# How far does a short formula for uncertainty reach?

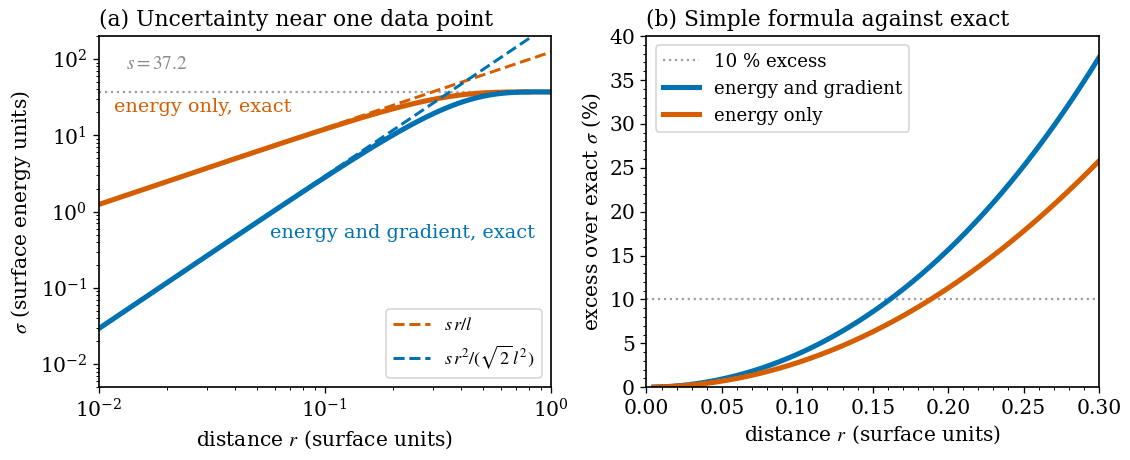

A Gaussian-process model estimates an energy surface from a few evaluated points. Here it has one noise-free data point, and $\sigma$ is the model's standard deviation for the energy at distance $r$ from it. The scale $s=37.2$ and correlation length $l=0.30$ come from a fit to the Müller-Brown surface, a two-dimensional test potential with its own units.

## Inside the range

**1. What does knowing the gradient buy close to the data point?**

In panel (a), follow each solid curve from the left edge to $r=0.1$ and count the decades it climbs: about one for orange, two for blue. Halving the distance therefore halves $\sigma$ with the energy alone, but quarters it with the gradient. If only the energy is known, the unknown slope dominates the uncertainty. Once the slope is known too, the unknown curvature takes over.

**2. If a 10 % excess is acceptable, how far can you use $\sigma\approx sr^2/(\sqrt2\,l^2)$?**

In panel (b), the blue curve meets the dotted line near $r=0.16$. That is $0.16/0.30\approx0.53$, so the formula serves out to about half a correlation length. The orange crossing gives the corresponding limit for $sr/l$, and it lies farther out. Within either range the short formula errs towards caution, giving a larger $\sigma$ than the exact expression.

**3. Would these limits change for another surface?**

They scale with $l$ alone, because $s$ cancels in the ratio of simple to exact $\sigma$. For small $r$, the relative excess is about $r^2/(3l^2)$ with the gradient and $r^2/(4l^2)$ without. At $r=0.10$ this predicts 3.7 % and 2.8 %, which you can check against the two curves. With $l=0.60$, the blue limit would move to about 0.32. This holds for the Gaussian covariance used here; another covariance function would need its own limits.

## Beyond the range

**4. The dashed lines in panel (a) cross. Can gradient data make the prediction less certain?**

Equating the two short formulas puts the crossing at $r=\sqrt2\,l\approx0.42$. Beyond it, they claim that the better-informed model is the less certain one. Now compare the height of the crossing with the grey dotted line. That line is $s$, the uncertainty before any data, and with $s$ and $l$ fixed no data point can push $\sigma$ above it. Both formulas have already broken this ceiling where they cross, so their order there means nothing.

The solid curves settle the matter: blue stays below orange until the two become indistinguishable near the ceiling. There the data point has almost no influence, with or without its gradient. So use the short formulas up to the limits in panel (b), the exact expressions through the bend, and simply $\sigma\approx s$ on the plateau.